# Spin tensor operators with different orbitals for α and β spin

The doublet, singlet and triplet operators of Fock space are derived on the assumption that the spin orbitals $p\alpha$ and $p\beta$ have the same spatial function. Without it, the singlet operator and the $M=0$ triplet operator mix at first order in the difference between the two orbital sets. For the $\sigma_g\to\sigma_u$ excitation in a two-orbital model of H₂, the triplet energy then splits at second order, although the Hamiltonian contains no spin.

## Conventions

Spin is measured in units of $\hbar$, with $\alpha$ for projection $+\tfrac12$ and $\beta$ for $-\tfrac12$. Spatial orbitals are real, and $|0\rangle$ is the vacuum. For orthonormal spin orbitals $i,j,l$, the anticommutators $\{a_i,a_j^\dagger\}=\delta_{ij}$ and $\{a_i,a_j\}=0$ give

$$[a_i^\dagger a_j,a_l^\dagger]=\delta_{jl}\,a_i^\dagger,\qquad [a_i^\dagger a_j,a_l]=-\delta_{il}\,a_j. \tag{1}$$

A spin tensor operator of rank $k$ is a set of operators $T(k,M)$, $M=-k,\dots,k$, with

$$[S_z,T(k,M)]=M\,T(k,M),\qquad [S_\pm,T(k,M)]=\sqrt{k(k+1)-M(M\pm1)}\;T(k,M\pm1). \tag{2}$$

Clebsch–Gordan coefficients follow the Condon–Shortley phase convention. The spin operators annihilate a singlet state, so by (2) the operator $T(k,M)$ turns a singlet into a state of spin $k$ and projection $M$, or into zero.

## Where the assumption enters

Start with two orthonormal sets of spatial orbitals, $\phi_p^\alpha$ for α electrons and $\phi_p^\beta$ for β electrons, which span the same finite space. Call their creation operators $b_{p\alpha}^\dagger$ and $b_{p\beta}^\dagger$. The two spin functions are orthogonal, so the spin orbitals are orthonormal and the $b$ operators obey (1).

The operator $S_z$ leaves the spin function unchanged, so its matrix elements contain overlaps within one set. The operator $S_+$ turns β into α, so its matrix elements contain overlaps between the sets:

$$S_z=\tfrac12\sum_p\left(b_{p\alpha}^\dagger b_{p\alpha}-b_{p\beta}^\dagger b_{p\beta}\right),\qquad S_+=\sum_{pq}\Delta_{pq}\,b_{p\alpha}^\dagger b_{q\beta},\qquad \Delta_{pq}=\int\phi_p^\alpha\phi_q^\beta\,d^3r, \tag{3}$$

with $S_-=S_+^\dagger$. By (1), $b_{p\alpha}^\dagger$ and $b_{p\beta}$ carry $M=+\tfrac12$, while $b_{p\beta}^\dagger$ and $b_{p\alpha}$ carry $M=-\tfrac12$, whatever $\Delta$ is. The nonzero ladder commutators are

$$\begin{aligned}[S_+,b_{q\beta}^\dagger]&=\sum_p\Delta_{pq}\,b_{p\alpha}^\dagger, & [S_-,b_{p\alpha}^\dagger]&=\sum_q\Delta_{pq}\,b_{q\beta}^\dagger,\\ [S_+,b_{p\alpha}]&=-\sum_q\Delta_{pq}\,b_{q\beta}, & [S_-,b_{q\beta}]&=-\sum_p\Delta_{pq}\,b_{p\alpha}.\end{aligned} \tag{4}$$

For the two creators with label $p$ to form a tensor of rank $\tfrac12$, definition (2) requires each ladder commutator to return the partner with the same label and coefficient one. This means $\Delta_{pq}=\delta_{pq}$. Since $\int(\phi_p^\alpha-\phi_p^\beta)^2d^3r=2(1-\Delta_{pp})$, the condition is equivalent to

$$\phi_p^\alpha=\phi_p^\beta\equiv\phi_p\quad\text{for every }p.$$

**This is the step that uses the assumption.** From here on, $a$ and $a^\dagger$ denote the operators of such a common set $\phi_p$. With $\Delta=1$, equation (4) shows that

$$\left(a_{p\alpha}^\dagger,\ a_{p\beta}^\dagger\right)\qquad\text{and}\qquad\left(-a_{q\beta},\ a_{q\alpha}\right)$$

are doublets, each listed in the order $M=+\tfrac12,-\tfrac12$. The minus sign in the second pair absorbs the minus signs in the second line of (4).

The rule $[S,AB]=[S,A]B+A[S,B]$ makes products of doublet components transform like product states of two spins $\tfrac12$. Clebsch–Gordan coupling, with the creator as the first factor, therefore needs no further assumption. The coefficients are $1$ for $M=\pm1$. For $M=0$, the products with projections $(+\tfrac12,-\tfrac12)$ and $(-\tfrac12,+\tfrac12)$ enter with $1/\sqrt2$ and $\pm1/\sqrt2$, the upper sign belonging to the triplet. The result is

$$\begin{aligned}T_{pq}(0,0)&=\tfrac1{\sqrt2}\left(a_{p\alpha}^\dagger a_{q\alpha}+a_{p\beta}^\dagger a_{q\beta}\right)\equiv\tfrac1{\sqrt2}E_{pq},\\ T_{pq}(1,1)&=-a_{p\alpha}^\dagger a_{q\beta},\\ T_{pq}(1,0)&=\tfrac1{\sqrt2}\left(a_{p\alpha}^\dagger a_{q\alpha}-a_{p\beta}^\dagger a_{q\beta}\right),\\ T_{pq}(1,-1)&=a_{p\beta}^\dagger a_{q\alpha}.\end{aligned} \tag{5}$$

## The first correction

Let the two sets arise from the common set by opposite rotations. With a real antisymmetric matrix $\kappa$ and the orthogonal matrix $U=e^\kappa$, put

$$b_{p\alpha}^\dagger=\sum_{q}a_{q\alpha}^\dagger\,U_{qp},\qquad b_{p\beta}^\dagger=\sum_{q}a_{q\beta}^\dagger\,(U^{\mathsf T})_{qp}. \tag{6}$$

The overlap matrix is then $\Delta=U^{\mathsf T}U^{\mathsf T}=e^{-2\kappa}=1-2\kappa+O(\kappa^2)$.

A tilde marks an operator built by the recipe (5) with $b$ in place of $a$. Its labels $(k,M)$ are nominal, and its spin content is found by expanding it in the true tensors (5). To treat all orbital pairs at once, define $T_{k,M}[X]=\sum_{pq}X_{pq}T_{pq}(k,M)$ for any matrix $X$.

Insert (6) into $\sum_{pq}X_{pq}\,b_{p\tau}^\dagger b_{q\tau'}$, where $\tau$ and $\tau'$ are spin labels. The result is the same sum over $a$ operators, with $X$ replaced by a matrix that depends on the two spins:

| Spins $\tau\tau'$ | Matrix replacing $X$ | To first order in $\kappa$ |
|---|---|---|
| $\alpha\alpha$ | $UXU^{\mathsf T}$ | $X+[\kappa,X]$ |
| $\beta\beta$ | $U^{\mathsf T}XU$ | $X-[\kappa,X]$ |
| $\alpha\beta$ | $UXU$ | $X+\{\kappa,X\}$ |
| $\beta\alpha$ | $U^{\mathsf T}XU^{\mathsf T}$ | $X-\{\kappa,X\}$ |

The αα and ββ corrections have opposite signs. The sum of these two blocks therefore acquires a difference, and their difference acquires a sum:

$$\begin{aligned}\tilde T_{0,0}[X]&=T_{0,0}[X]+T_{1,0}\big[[\kappa,X]\big]+O(\kappa^2),\\ \tilde T_{1,0}[X]&=T_{1,0}[X]+T_{0,0}\big[[\kappa,X]\big]+O(\kappa^2),\\ \tilde T_{1,\pm1}[X]&=T_{1,\pm1}[X]\pm T_{1,\pm1}\big[\{\kappa,X\}\big]+O(\kappa^2).\end{aligned} \tag{7}$$

Every operator keeps its value of $M$, because the form of $S_z$ in (3) does not involve $\Delta$. If $[\kappa,X]\neq0$, then at first order the nominal singlet gains a rank-1 part, and the nominal $M=0$ triplet gains a rank-0 part. The $M=\pm1$ operators remain of rank 1, and to first order their orbital matrices differ by $2\{\kappa,X\}$.

A true singlet operator commutes with $S_+$. For the nominal one, (2) and (7) give instead

$$[S_+,\tilde T_{0,0}[X]]=\sqrt2\;T_{1,1}\big[[\kappa,X]\big]+O(\kappa^2).$$

## The σg → σu excitation of H₂

### Operators

Take two electrons in two orbitals, $\phi_g$ of symmetry $\sigma_g$ and $\phi_u$ of symmetry $\sigma_u$. An antisymmetric $2\times2$ matrix has one parameter, so set $\kappa_{ug}=-\kappa_{gu}=\theta$. With $c=\cos\theta$ and $s=\sin\theta$, equation (6) becomes

$$\begin{aligned}b_{g\alpha}^\dagger&=c\,a_{g\alpha}^\dagger+s\,a_{u\alpha}^\dagger, & b_{u\alpha}^\dagger&=c\,a_{u\alpha}^\dagger-s\,a_{g\alpha}^\dagger,\\ b_{g\beta}^\dagger&=c\,a_{g\beta}^\dagger-s\,a_{u\beta}^\dagger, & b_{u\beta}^\dagger&=c\,a_{u\beta}^\dagger+s\,a_{g\beta}^\dagger.\end{aligned} \tag{8}$$

The α and β orbitals labelled $g$ have overlap $\cos2\theta$. At $\theta=\pi/4$ they are the orthogonal functions $\phi_\pm=(\phi_g\pm\phi_u)/\sqrt2$, which inversion maps into each other. The angle thus measures how far the two spins are displaced towards opposite ends of the molecule.

Multiplying out the products gives the excitation operators to all orders in $\theta$:

$$\begin{aligned}\tilde T_{ug}(0,0)&=c^2T_{ug}(0,0)-s^2T_{gu}(0,0)+sc\,\big[T_{uu}(1,0)-T_{gg}(1,0)\big],\\ \tilde T_{ug}(1,0)&=c^2T_{ug}(1,0)-s^2T_{gu}(1,0)+sc\,\big[T_{uu}(0,0)-T_{gg}(0,0)\big],\\ \tilde T_{ug}(1,\pm1)&=c^2T_{ug}(1,\pm1)+s^2T_{gu}(1,\pm1)\mp sc\,\big[T_{uu}(1,\pm1)+T_{gg}(1,\pm1)\big].\end{aligned} \tag{9}$$

The terms linear in $\theta$ agree with (7). Here $X$ has the single nonzero element $X_{ug}=1$, so in the order $(g,u)$ one has $[\kappa,X]=\theta\,\mathrm{diag}(-1,1)$ and $\{\kappa,X\}=-\theta\,\mathrm{diag}(1,1)$.

### States

Write $|pq\rangle=a_{p\alpha}^\dagger a_{q\beta}^\dagger|0\rangle$. The closed shells $|gg\rangle$ and $|uu\rangle$ have symmetry ${}^1\Sigma_g^+$. Applying the true tensors $T_{ug}(k,M)$ to $|gg\rangle$ gives the ${}^1\Sigma_u^+$ state and the three components of the ${}^3\Sigma_u^+$ state:

$$\begin{aligned}|\mathrm S\rangle&=\tfrac1{\sqrt2}\big(|ug\rangle+|gu\rangle\big), & |\mathrm T_0\rangle&=\tfrac1{\sqrt2}\big(|ug\rangle-|gu\rangle\big),\\ |\mathrm T_{+1}\rangle&=a_{u\alpha}^\dagger a_{g\alpha}^\dagger|0\rangle, & |\mathrm T_{-1}\rangle&=a_{u\beta}^\dagger a_{g\beta}^\dagger|0\rangle.\end{aligned} \tag{10}$$

The rank-1 part of the nominal singlet operator breaks the spin selection rule. The rank-0 terms in the first line of (9) annihilate $|\mathrm T_0\rangle$, while the bracket turns it into $\sqrt2\,|\mathrm S\rangle$. Hence

$$\langle\mathrm S|\tilde T_{ug}(0,0)|\mathrm T_0\rangle=\frac{\sin2\theta}{\sqrt2}=\sqrt2\,\theta+O(\theta^3).$$

With different orbitals for the two spins, the reference determinant changes as well. Write $|\widetilde{pq}\rangle=b_{p\alpha}^\dagger b_{q\beta}^\dagger|0\rangle$ and take $|\Phi\rangle=|\widetilde{gg}\rangle$ as the reference. From (8),

$$\begin{aligned}|\Phi\rangle&=c^2|gg\rangle-s^2|uu\rangle+\sqrt2\,sc\,|\mathrm T_0\rangle,\\ |\widetilde{ug}\rangle&=c^2|ug\rangle+s^2|gu\rangle-sc\,\big(|gg\rangle+|uu\rangle\big),\\ |\widetilde{gu}\rangle&=c^2|gu\rangle+s^2|ug\rangle+sc\,\big(|gg\rangle+|uu\rangle\big).\end{aligned} \tag{11}$$

The $b$ operators obey the same algebra as the $a$ operators, so the excited states $\tilde T_{ug}(k,M)|\Phi\rangle$ are given by (10) with $b$ in place of $a$. For $M=0$, take the sum and the difference of the last two lines of (11). For $M=\pm1$, both orbitals of one spin are filled, and the rotation multiplies the state by $\det U=1$. This gives

$$|\tilde{\mathrm S}\rangle=|\mathrm S\rangle,\qquad |\tilde{\mathrm T}_{\pm1}\rangle=|\mathrm T_{\pm1}\rangle,\qquad |\tilde{\mathrm T}_0\rangle=\cos2\theta\,|\mathrm T_0\rangle-\sin2\theta\,|\mathrm{ion}\rangle, \tag{12}$$

where $|\mathrm{ion}\rangle=(|gg\rangle+|uu\rangle)/\sqrt2$. In terms of $\phi_\pm$ this state is $(|{+}{+}\rangle+|{-}{-}\rangle)/\sqrt2$, the ionic singlet with both electrons in the same localised orbital.

In three of the four excited states, the change of the operator cancels the change of the reference. The remaining state, the nominal $M=0$ triplet, gains a singlet amplitude $-2\theta$ at first order. Call its singlet weight $f$. Since $S^2$ has eigenvalue two on a triplet and zero on a singlet, (11) and (12) give

$$f=\sin^{2}(2\theta)=\langle\Phi|S^2|\Phi\rangle,\qquad \langle\tilde{\mathrm T}_0|S^2|\tilde{\mathrm T}_0\rangle=2(1-f). \tag{13}$$

The singlet weight of the excited state can therefore be read from the expectation value of $S^2$ in the reference.

### Energies

Take the nonrelativistic, spin-free Hamiltonian with clamped nuclei, in atomic units. The nuclear repulsion is omitted because it cancels in energy differences at a fixed distance. Let $h_g$ and $h_u$ be the diagonal one-electron integrals, and define

$$(pq|p'q')=\iint\frac{\phi_p(1)\phi_q(1)\,\phi_{p'}(2)\phi_{q'}(2)}{r_{12}}\,d^3r_1\,d^3r_2,\qquad J_{pq}=(pp|qq),\qquad K=(gu|gu).$$

Integrals with an odd number of $u$ labels vanish by inversion symmetry, which leaves

$$H=\sum_{p=g,u}\Big[h_pE_{pp}+\tfrac12J_{pp}\big(E_{pp}^2-E_{pp}\big)\Big]+J_{gu}E_{gg}E_{uu}+\tfrac12K\Big[(E_{gu}+E_{ug})^2-E_{gg}-E_{uu}\Big]. \tag{14}$$

The operator $E_{pp}$ counts the electrons in orbital $p$. The operator $E_{gu}+E_{ug}$ sends each closed shell to $\sqrt2\,|\mathrm S\rangle$, sends $|\mathrm S\rangle$ to $\sqrt2\,(|gg\rangle+|uu\rangle)$, and annihilates the triplet. The diagonal energies are therefore

$$W_{gg}=2h_g+J_{gg},\qquad W_{uu}=2h_u+J_{uu},\qquad W_{\mathrm S,\mathrm T}=h_g+h_u+J_{gu}\pm K,$$

with the upper sign for the singlet. The one remaining coupling is $\langle gg|H|uu\rangle=K$.

The ionic state has mean energy $\tfrac12(W_{gg}+W_{uu})+K$. It lies above the triplet by

$$D=\tfrac12(W_{gg}+W_{uu})+K-W_{\mathrm T}=\tfrac12(J_{gg}+J_{uu})-J_{gu}+2\mathit{K}. \tag{15}$$

Here $J_{gg}+J_{uu}-2J_{gu}$ is the Coulomb integral of the density $\phi_g^2-\phi_u^2$ with itself, and $K$ is that of $\phi_g\phi_u$ with itself. The Coulomb kernel is positive definite, so $D>0$.

By (12), the $M=\pm1$ states keep the energy $W_{\mathrm T}$. The Hamiltonian does not couple singlets to triplets, so the energy of $|\tilde{\mathrm T}_0\rangle$ is the weighted mean $(1-f)W_{\mathrm T}+f(W_{\mathrm T}+D)$. The $M=0$ component thus lies above its partners by

$$\boxed{\ \delta=D\sin^{2}(2\theta)=4D\theta^2+O(\theta^4)\ } \tag{16}$$

Because $H$ commutes with $S_\pm$, its triplet eigenstates are degenerate. The whole of $\delta$ is therefore an artefact of using unequal orbitals in the operators and in the reference.

### The angle

Fix $\theta$ by minimising the energy of the reference. With $x=\sin^2\theta$, the first line of (11) gives

$$W_\Phi=(1-x)^2W_{gg}+x^2W_{uu}+2x(1-x)(W_{\mathrm T}-K)=W_{gg}-2\Lambda x+2Dx^2, \tag{17}$$

where $\Lambda=W_{gg}+K-W_{\mathrm T}$.

For $\Lambda\le0$ the minimum is at $x=0$. The two sets of orbitals then coincide, and the correction vanishes.

For $\Lambda>0$, suppose also that $W_{uu}>W_{gg}$. Then $D-\Lambda=\tfrac12(W_{uu}-W_{gg})$ is positive, and the minimum lies at an angle between $0$ and $\pi/4$:

$$\sin^2\theta=\frac{\Lambda}{2D},\qquad f=\frac{\Lambda}{D}\left(2-\frac{\Lambda}{D}\right),\qquad \delta=2\Lambda-\frac{\Lambda^2}{D}. \tag{18}$$

Two energies serve as scales for $\delta$. One is the singlet–triplet gap $W_{\mathrm S}-W_{\mathrm T}=2\mathit{K}$. The other is the excitation energy of the $M=\pm1$ components, $\omega=W_{\mathrm T}-W_\Phi=K-\Lambda+2\Lambda x-2Dx^2$.

## Size of the correction

### The model

The assumed basis is one hydrogen ground-state function on each nucleus, $A=\pi^{-1/2}e^{-r_A}$ and $B=\pi^{-1/2}e^{-r_B}$, with the exponent held at one inverse bohr for every internuclear distance $R$. All numbers below are results of this model. With the overlap $\Omega=\langle A|B\rangle$, the orbitals are $\phi_{g,u}=(A\pm B)/\sqrt{2(1\pm\Omega)}$.

The overlap and the nuclear attraction integrals $v_1=\langle A|r_B^{-1}|A\rangle$ and $v_2=\langle A|r_A^{-1}|B\rangle$ are

$$\Omega=e^{-R}\left(1+R+\tfrac13R^2\right),\qquad v_1=\frac1R-e^{-2R}\left(1+\frac1R\right),\qquad v_2=e^{-R}(1+R).$$

The two-electron integrals over the atomic functions, the last being Sugiura's exchange integral, are

$$\begin{aligned}I_0&=(AA|AA)=\tfrac58,\\ I_1&=(AA|BB)=\frac1R-e^{-2R}\left(\frac1R+\frac{11}8+\frac{3R}4+\frac{R^2}6\right),\\ I_2&=(AA|AB)=e^{-R}\left(R+\frac18+\frac5{16R}\right)-e^{-3R}\left(\frac18+\frac5{16R}\right),\\ I_3&=(AB|AB)=\frac{e^{-2R}}5\left(\frac{25}8-\frac{23R}4-3R^2-\frac{R^3}3\right)\\ &\qquad+\frac6{5R}\Big[\Omega^2(\gamma+\ln R)+\bar\Omega^2\,\mathrm{Ei}(-4R)-2\Omega\bar\Omega\,\mathrm{Ei}(-2R)\Big].\end{aligned}$$

Here $\bar\Omega=e^{R}(1-R+\tfrac13R^2)$, $\gamma$ is Euler's constant, and $\mathrm{Ei}(-y)=-\int_y^\infty e^{-t}\,dt/t$. Each atomic function is an eigenfunction of its own atom's Hamiltonian with energy $-\tfrac12$. Expanding $\phi_g$ and $\phi_u$ then gives, with upper signs for $g$,

$$h_{g,u}=-\frac12-\frac{v_1\pm v_2}{1\pm\Omega},\qquad J_{gg,uu}=\frac{I_0+I_1\pm4I_2+2I_3}{2(1\pm\Omega)^2},$$

$$J_{gu}=\frac{I_0+I_1-2I_3}{2(1-\Omega^2)},\qquad K=\frac{I_0-I_1}{2(1-\Omega^2)}.$$

### Results

The first table lists the energy parameters at five chosen distances, all of which satisfy $W_{uu}>W_{gg}$.

| $R$ (bohr) | $\Lambda$ (eV) | $D$ (eV) | $W_{\mathrm S}-W_{\mathrm T}$ (eV) | $\omega$ (eV) |
|---|---|---|---|---|
| 1.4 | -8.76 | 8.17 | 7.63 | 12.57 |
| 2.0 | -2.26 | 8.71 | 8.25 | 6.39 |
| 2.4 | 0.79 | 9.10 | 8.72 | 3.61 |
| 3.0 | 4.18 | 9.72 | 9.45 | 1.45 |
| 4.0 | 7.93 | 10.78 | 10.65 | 0.31 |

At 1.4 and 2.0 bohr, $\Lambda$ is negative. The minimisation returns $\theta=0$, so the operators (5) need no correction at these distances.

The parameter $\Lambda$ passes through zero at $R_c$ = 2.29 bohr. Just beyond this point $\Lambda$ is proportional to $R-R_c$, so by (18) the angle grows as $\sqrt{R-R_c}$ and the splitting grows linearly. Its initial slope is $2\,d\Lambda/dR$ = 14.4 eV per bohr.

The second table gives the correction at the three distances beyond $R_c$.

| $R$ (bohr) | $\theta$ (degrees) | Singlet weight $f$ | Leading term $4D\theta^2$ (eV) | Splitting $\delta$ (eV) |
|---|---|---|---|---|
| 2.4 | 12.0 | 0.165 | 1.59 | 1.50 |
| 3.0 | 27.6 | 0.675 | 9.03 | 6.56 |
| 4.0 | 37.4 | 0.930 | 18.32 | 10.03 |

At 2.4 bohr the splitting is 17% of the singlet–triplet gap and 42% of the excitation energy $\omega$. At 3.0 and 4.0 bohr it exceeds $\omega$ itself. At those two distances $f>\tfrac12$, so the state made by the nominal triplet operator has more singlet than triplet weight.

The plot below shows the splitting $\delta$, its leading term in (16), the excitation energy $\omega$ and the singlet–triplet gap against $R$, with the atomic exponent held fixed and $\theta$ minimising $W_\Phi$ at each distance. The splitting is zero up to $R_c$ = 2.29 bohr, then rises, linearly at first, and crosses $\omega$ between 2.4 and 3.0 bohr. At 4.0 bohr it has almost reached the singlet–triplet gap, while the leading term follows it only close to $R_c$.

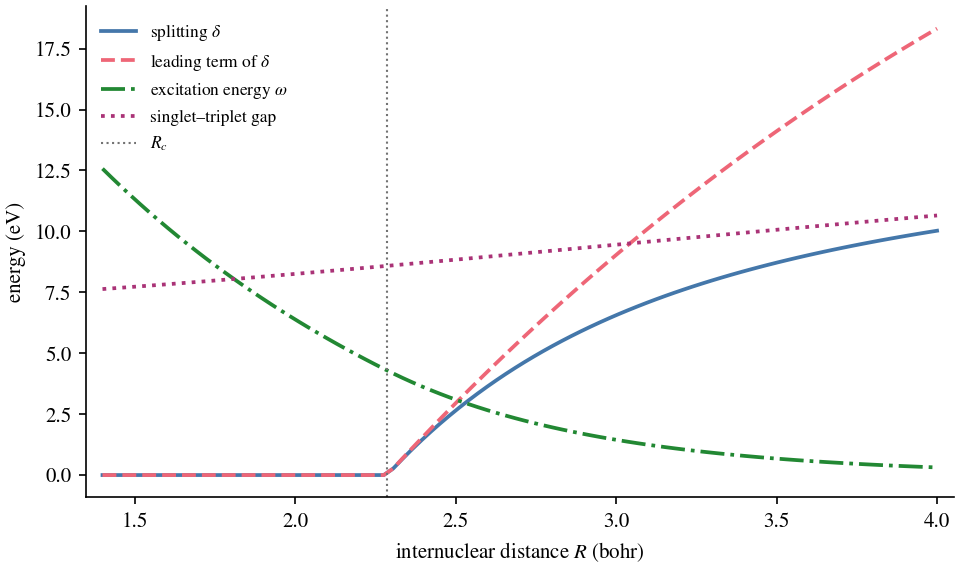

The leading term exceeds the full splitting by the factor $(2\theta/\sin2\theta)^2$, with $\theta$ in radians. This factor is 1.06 at 2.4 bohr and 1.83 at 4.0 bohr.

## Removing the splitting

Diagonalising $H$ among the reference and its single excitations leaves $\delta$ unchanged. To see this, differentiate (8), which gives $db_{g\alpha}^\dagger/d\theta=b_{u\alpha}^\dagger$ and $db_{g\beta}^\dagger/d\theta=-b_{u\beta}^\dagger$. It follows that

$$\frac{d|\Phi\rangle}{d\theta}=\sqrt2\,|\tilde{\mathrm T}_0\rangle,\qquad \frac{dW_\Phi}{d\theta}=2\sqrt2\,\langle\tilde{\mathrm T}_0|H|\Phi\rangle.$$

At the optimal angle the coupling between $|\Phi\rangle$ and $|\tilde{\mathrm T}_0\rangle$ is therefore zero. The state $|\mathrm S\rangle$ couples to neither, since it differs from the closed shells in parity and from $|\mathrm T_0\rangle$ in spin. The states $|\mathrm T_{\pm1}\rangle$ differ from all of these in $M$. Thus $H$ is already diagonal in these five states.

Adding the double excitation $|\widetilde{uu}\rangle$ completes the six-dimensional space of two electrons in two orbitals. The eigenvalues are then independent of $\theta$, and $W_{\mathrm T}$ is threefold degenerate again.

Spin projection also removes the splitting. For two electrons, $\tfrac12S^2$ projects onto the triplet, and (12) gives $\tfrac12S^2|\tilde{\mathrm T}_0\rangle=\cos2\theta\,|\mathrm T_0\rangle$. For $0\le\theta<\pi/4$ this can be normalised, and its energy is $W_{\mathrm T}$.

## Range of validity

Equation (7) holds for any number of real orthonormal orbitals related by (6), and it involves no Hamiltonian. Equations (12) and (13) use two electrons in two orbitals, and (16) uses in addition the spin-free Hamiltonian (14). Equation (18) takes the angle from the minimum of $W_\Phi$ within the family (8), with $\Lambda>0$ and $W_{uu}>W_{gg}$. The value of $R_c$ and both tables rest also on the assumed atomic basis.